# Tapered via: the assumption of purely axial current

**Model.** A round metal via has height $H$, bottom radius $r_1$, top radius $r_2>r_1$ and resistivity $\rho$. Its sidewall is insulating. A bottom barrier (resistivity $\rho_b$, thickness $t$) and its interfaces (total specific resistance $r_i$) act as a local series resistance $\rho_b t+r_i$ per unit area. The top face and the underside of the barrier are equipotentials.

## Where the assumption enters

Let $z$ run up from the barrier, with
$$a(z)=r_1+mz,\qquad m=\frac{r_2-r_1}{H}.$$

Treat each slice as a cylinder with uniform axial current, $dR=\rho\,dz/(\pi a^2)$. Then
$$R_0=\frac{\rho H}{\pi r_1r_2}+\frac{\rho_b t+r_i}{\pi r_1^2}.$$

The current must widen with the via, so it has a radial part. The slices omit its dissipation.

## First correction

Keep $J_z=I/(\pi a^2)$. With $s$ the distance from the axis, $\nabla\cdot\mathbf J=0$ gives
$$J_s=\frac{I\,m\,s}{\pi a^3}.$$

At the wall $J_s/J_z=m$, so no current crosses it. The metal dissipates
$$\rho\int_0^H\!dz\int_0^{a}2\pi s\,(J_z^2+J_s^2)\,ds=\frac{\rho I^2H}{\pi r_1r_2}\left(1+\frac{m^2}{2}\right).$$

The flux through the barrier is uniform, so the barrier term is unchanged. The added resistance is
$$\boxed{\Delta R=\frac{\rho H}{\pi r_1r_2}\,\frac{m^2}{2}=\frac{\rho\,(r_2-r_1)^2}{2\pi r_1r_2H}}$$

**Bounds.**

- Upper: by Thomson's principle, the true current minimises dissipation among divergence-free fields with the same $I$ and no wall flux. Hence $R\le R_0+\Delta R$.
- Lower: at fixed $I$, $\int J_z^2\,dA\ge I^2/(\pi a^2)$ in each slice and likewise in the barrier. Hence $R\ge R_0$.

**Why $\Delta R$ is the leading term.** Take the trial potential in the metal
$$\varphi=-\frac{\rho I}{\pi}\left[\frac{z}{r_1a}+\chi(z)\frac{m s^2}{2a^3}\right],$$
where $\chi$ vanishes at both ends and rises smoothly to 1 within a length of order $r_1$. Add the uniform barrier drop.

The difference between $\mathbf J$ and the true current carries no net current, so it is orthogonal to every field derived from a potential that is constant on each electrode. By Cauchy–Schwarz, the excess dissipation $I^2(R_0+\Delta R-R)$ is then at most $\int|\rho\mathbf J+\nabla\varphi|^2dV/\rho$.

Relative to $\rho J_z$, this mismatch is of order $m$ in the end layers and $m^2$ between them. The excess divided by $I^2\Delta R$ is therefore of order $r_1/H+m^2$. It vanishes as $H\to\infty$ at fixed $r_1,r_2$, which makes $\Delta R$ the first correction.

## Size in a model via

Given: $r_1=$ 20 nm, $t=$ 3 nm, for a metal via on a nitride barrier.

Assumed: $H=$ 100 nm, $r_2=$ 30 nm, $\rho=$ 150 Ω nm, $\rho_b=$ 2000 Ω nm, $r_i=$ 10000 Ω nm².

| Quantity | Value |
|---|---|
| slope $m$ | 0.100 |
| metal term of $R_0$ | 7.96 Ω |
| barrier and interface term | 12.7 Ω |
| $R_0$ | 20.7 Ω |
| $\Delta R$ | 0.0398 Ω |
| $\Delta R$ / metal term | 0.500 % |
| $\Delta R/R_0$ | 0.192 % |

By the two bounds, the axial-current assumption lowers the resistance of this model via by at most 0.0398 Ω.

The relative correction, $\Delta R$ divided by the metal term or by $R_0$, is plotted against the height $H$ for fixed $r_1=$ 20 nm, $r_2=$ 30 nm, $t=$ 3 nm, $\rho=$ 150 Ω nm, $\rho_b=$ 2000 Ω nm and $r_i=$ 10000 Ω nm². Both ratios fall as the via gets taller. The barrier and interface term keeps $\Delta R/R_0$ well below the metal-only ratio in short vias, and the two curves approach each other in tall ones, where the metal dominates $R_0$.

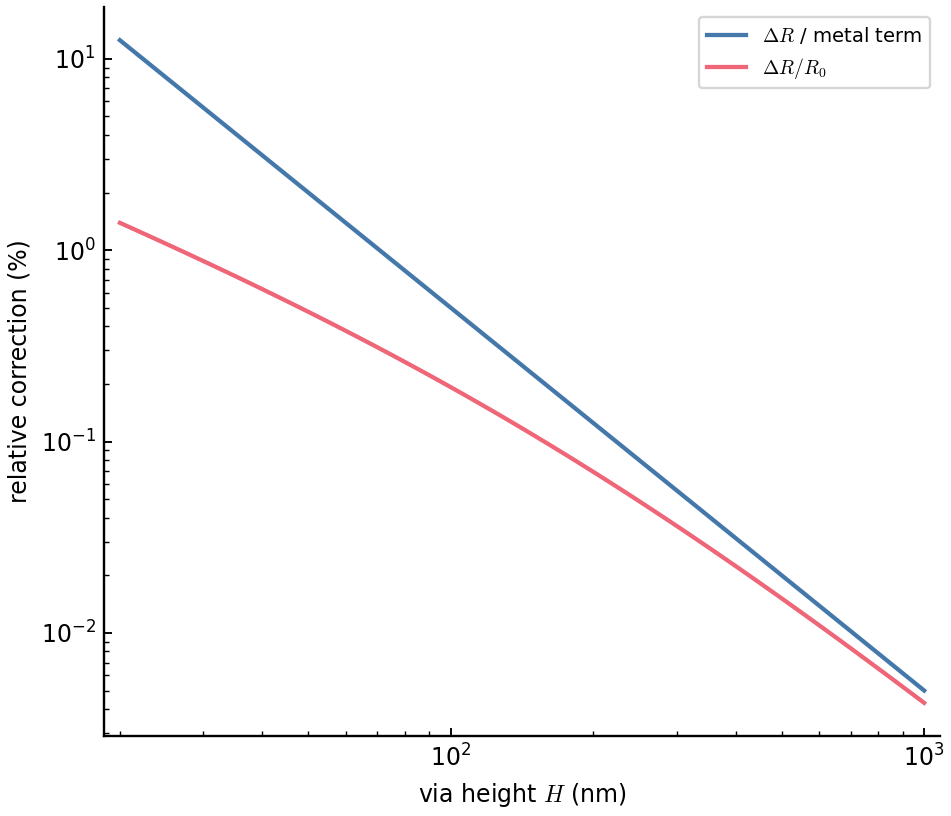

